Saturation and power broadening in the driven Bloch equations

1. Premises

A two-level system has a lower state |g⟩ and an upper state |e⟩, separated by the energy ħω₀ > 0. The Pauli matrices σx, σy, σz refer to the basis (|e⟩, |g⟩), so σz = |e⟩⟨e| − |g⟩⟨g|. The raising and lowering operators are σ₊ = |e⟩⟨g| and σ₋ = |g⟩⟨e|. Frequencies are angular unless divided by 2π. The results hold under three premises.

(a) The drive is a classical, circularly polarized field of frequency ω > 0 and constant Rabi frequency Ω > 0:

H(t) = (ħω₀/2)σz + (ħΩ/2)(σx cos ωt + σy sin ωt).

(b) The laboratory-frame density matrix ρ_L obeys the Markovian master equation

dρ_L/dt = −(i/ħ)[H, ρ_L] + Γ↓ D[σ₋]ρ_L + Γ↑ D[σ₊]ρ_L + (Γφ/2) D[σz]ρ_L,   (1)

where D[L]ρ = LρL† − (L†Lρ + ρL†L)/2. The decay rate Γ↓ > 0, the excitation rate Γ↑ ≥ 0 and the pure dephasing rate Γφ ≥ 0 are constants, independent of Ω and ω.

(c) The bath has temperature T, and the rates satisfy detailed balance: Γ↑/Γ↓ = exp(−ħω₀/k_BT).

At each "Predict", work out an answer before reading on.

2. Removing the time dependence

Predict: which change of frame makes the Hamiltonian constant, and what does it do to the bath terms?

Turn with the field. Put U = exp(−iωtσz/2) and ρ = U†ρ_L U. Multiplying out the matrices gives

UσxU† = σx cos ωt + σy sin ωt,
UσyU† = σy cos ωt − σx sin ωt.   (2)

By the first relation, the drive term becomes (ħΩ/2)σx. Differentiating U adds the term −iħU†(dU/dt) = −(ħω/2)σz to the Hamiltonian. With the detuning defined as Δ = ω₀ − ω, the rotating-frame Hamiltonian is

H_R = (ħ/2)(Δσz + Ωσx).

The bath operators transform as U†σ±U = exp(±iωt)σ± and U†σzU = σz. Each term of D[L] contains L once and L† once, so the phases cancel. Thus ρ obeys (1) with H replaced by H_R.

3. The Bloch equations

Write ρ = (1 + xσx + yσy + zσz)/2, which defines the Bloch vector r = (x, y, z). Then z = ρ_ee − ρ_gg, ρ_ee = (1 + z)/2 and ρ_eg = (x − iy)/2.

Set b = (Ω, 0, Δ), so that H_R = (ħ/2)b·σ. The identity [b·σ, r·σ] = 2i(b × r)·σ shows that the commutator contributes to dr/dt the precession

b × r = (−Δy, Δx − Ωz, Ωy).

Predict: if Γφ = 0, does the coherence ρ_eg relax as fast as the population difference z?

It relaxes half as fast. The term D[σ₋]ρ has ee element −ρ_ee, gg element +ρ_ee and eg element −ρ_eg/2. The term D[σ₊]ρ has ee element +ρ_gg, gg element −ρ_gg and eg element −ρ_eg/2. The term D[σz]ρ = σzρσz − ρ has zero diagonal and eg element −2ρ_eg. The bath contributions are therefore

to dρ_ee/dt: −Γ↓ρ_ee + Γ↑ρ_gg,
to dρ_eg/dt: −[(Γ↓ + Γ↑)/2 + Γφ]ρ_eg.

Since dz/dt = 2dρ_ee/dt, the first contributes −(Γ↓ + Γ↑)z + Γ↑ − Γ↓ to dz/dt. Define

1/T₁ = Γ↓ + Γ↑,
1/T₂ = 1/(2T₁) + Γφ,
z_eq = (Γ↑ − Γ↓)/(Γ↑ + Γ↓).   (3)

Because Γφ ≥ 0, we have T₂ ≤ 2T₁. Premise (c) gives z_eq = −p, where p = tanh(ħω₀/2k_BT) is the positive thermal polarization. Adding precession and relaxation yields the Bloch equations:

dx/dt = −Δy − x/T₂,   (4)
dy/dt = Δx − Ωz − y/T₂,   (5)
dz/dt = Ωy − (z − z_eq)/T₁.   (6)

4. The steady state

Predict: set the three derivatives to zero and eliminate x and y. Which dimensionless combination measures the strength of the drive?

Equation (4) gives x = −ΔT₂y. Inserting this in (5) gives −(1 + Δ²T₂²)y/T₂ = Ωz, or

y = −ΩT₂z/(1 + Δ²T₂²).

Inserting y in (6) and multiplying by T₁ gives

z[1 + Ω²T₁T₂/(1 + Δ²T₂²)] = z_eq.

The combination is the saturation parameter s = Ω²T₁T₂. Solving for z and substituting back,

z_ss = z_eq (1 + Δ²T₂²)/(1 + Δ²T₂² + s),   (7)
y_ss = −z_eq ΩT₂/(1 + Δ²T₂² + s),   (8)
x_ss = z_eq ΩΔT₂²/(1 + Δ²T₂² + s).   (9)

On resonance z_ss = z_eq/(1 + s). The population difference is halved at s = 1 and tends to zero as s grows. This is saturation.

Predict: does every initial state reach this solution?

It does. The deviation u = r − r_ss obeys (4)–(6) with z_eq removed. Precession does not change its length, since u·(b × u) = 0. With T_m the larger of T₁ and T₂,

d|u|²/dt = −2(u_x² + u_y²)/T₂ − 2u_z²/T₁ ≤ −2|u|²/T_m.

Hence |u(t)| ≤ |u(0)| exp(−t/T_m): the steady state is unique and attracts every solution.

5. The absorption line

Predict: which component of r determines the power taken from the drive?

The mean energy Tr(ρ_L H) changes at the rate Tr(ρ_L ∂H/∂t) + Tr(H dρ_L/dt). The commutator in (1) drops out of the second trace, which is therefore the energy exchanged with the bath. The first trace is the power P supplied by the drive. By (a) and (2), ∂H/∂t = (ħωΩ/2)UσyU†, so

P = ħωΩy/2.

Absorption is set by y, the component a quarter turn ahead of the drive. Define the absorption line as the net number of quanta absorbed per unit time in the steady state, A = P/(ħω), regarded as a function of Δ. From (8), using Ω²T₂ = s/T₁,

A(Δ) = (p/2T₁) s/(1 + Δ²T₂² + s).   (10)

Predict: at what detuning has A fallen to half its peak value?

The denominator must double from its resonant value 1 + s, which requires Δ²T₂² = 1 + s. Factoring out 1 + s puts (10) in Lorentzian form:

A(Δ) = A(0)/(1 + Δ²/Δ_h²),
A(0) = (p/2T₁) s/(1 + s),
Δ_h = (1/T₂)√(1 + Ω²T₁T₂).   (11)

The half width at half maximum Δ_h tends to 1/T₂ for s → 0 and approaches Ω√(T₁/T₂) for large s. Its growth with Ω is power broadening.

Predict: T₂ is independent of the drive by premise (b). Why then does the line widen?

Divide (10) by its leading term in s, the weak-drive line (p/2T₁)s/(1 + Δ²T₂²). By (7) the quotient is z_ss/z_eq. This factor equals 1/(1 + s) at the centre and rises to 1 in the far wings. Saturation suppresses the centre more than the wings, which moves the half-maximum points outward.

The peak has a ceiling. In the steady state (6) gives A = (z_ss − z_eq)/(2T₁) = Γ↓ρ_ee − Γ↑ρ_gg, so each absorbed quantum is balanced by a net downward transition caused by the bath. As z_ss → 0, this rate approaches p/(2T₁).

The plot below shows the line (10), in units of p/(2T₁), against ΔT₂ for four drive strengths from s = 1/4 to s = 15, with T₁, T₂ and p held fixed. As s grows, the peak rises toward the ceiling and the line widens. From s = 3 to s = 15 the peak climbs only from 75% to 94% of the ceiling, while the half width Δ_h doubles from 2/T₂ to 4/T₂.

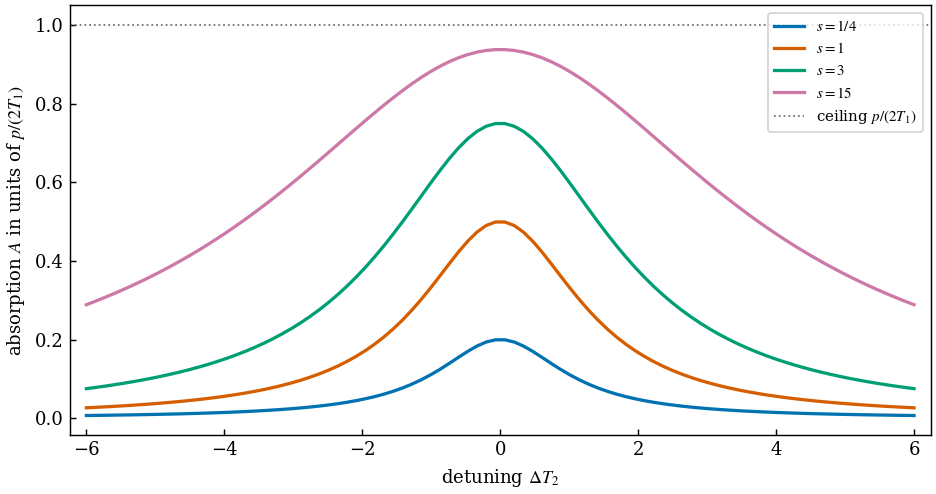

Predict: does the signal y_ss on resonance also level off?

It passes through a maximum. Setting Δ = 0 and Ω = √(s/(T₁T₂)) in (8) gives

y_ss = p√(T₂/T₁) √s/(1 + s).   (12)

Since 1 + s − 2√s = (1 − √s)² ≥ 0, the largest value is y_max = (p/2)√(T₂/T₁), reached at s = 1. For large s the signal falls as 1/Ω, while A = Ωy_ss/2 levels off.

6. The upper-state population

Predict: can a strong drive hold more than half the population in |e⟩ in the steady state?

It cannot under these premises. From (7),

ρ_ee = (1 − p)/2 + (p/2) s/(1 + Δ²T₂² + s).

The last fraction is less than 1 and tends to 1 as Ω → ∞ at fixed detuning and rates. Thus ρ_ee approaches 1/2 from below, whatever the values of Γφ and T.

For purely radiative decay into a bath at zero temperature, put Γ↓ = Γ and Γ↑ = Γφ = 0. Then p = 1, T₁ = 1/Γ, T₂ = 2/Γ and s = 2Ω²/Γ², so

ρ_ee = Ω²/(Γ² + 4Δ² + 2Ω²),
Δ_h = √(Γ²/4 + Ω²/2).

At strong drive ρ_ee tends to 1/2, and the emission rate Γρ_ee tends to Γ/2.

7. Illustration: continuous-wave proton NMR in water

Model the protons of liquid water as independent spins 1/2 obeying (a)–(c), each with magnetic moment μ = (γħ/2)σ. Take the assumed values γ = 2.7 × 10⁸ s⁻¹ T⁻¹ for the gyromagnetic ratio, T₁ = 3 s and T₂ = 2 s. The numbers below belong to this model. By (3) these times correspond to Γφ = 0.333 s⁻¹, which is positive, as premise (b) allows.

Apply a uniform static field B₀ along −z and a rotating field −B₁(cos ωt, sin ωt, 0). Then −μ·B is the Hamiltonian of premise (a), with ω₀ = γB₀ and Ω = γB₁, and |g⟩ has its moment along the static field.

For B₀ = 1 T and a temperature of 300 K, the resonance lies at ω₀/2π = 43.0 MHz and the polarization is p = 3.44 × 10⁻⁶. The weak-drive half width is 1/(2πT₂) = 0.0796 Hz. The condition s = 1 is met at the rotating-field amplitude

B_sat = 1/(γ√(T₁T₂)) = 1.51 nT,

where the resonant signal reaches y_max = 1.40 × 10⁻⁶.

Predict: compare B₁ = B_sat/10 with B₁ = 10B_sat. Which gives the larger resonant signal, and which the wider line?

Equations (7) and (12) on resonance, with (11) for the width, give:

B₁ = 0.151 nT: s = 0.0100, z_ss/z_eq = 0.990, y_ss/y_max = 0.198, Δ_h/2π = 0.0800 Hz.

B₁ = 1.51 nT: s = 1, z_ss/z_eq = 1/2, y_ss/y_max = 1, Δ_h/2π = 0.113 Hz.

B₁ = 15.1 nT: s = 100, z_ss/z_eq = 0.00990, y_ss/y_max = 0.198, Δ_h/2π = 0.800 Hz.

The weakest and strongest fields give the same resonant signal, because (12) is unchanged when s is replaced by 1/s. The strongest field gives a line ten times as wide as the weakest, and at its centre each spin absorbs 5.67 × 10⁻⁷ quanta per second, which is 99.0% of the ceiling p/(2T₁) set by relaxation.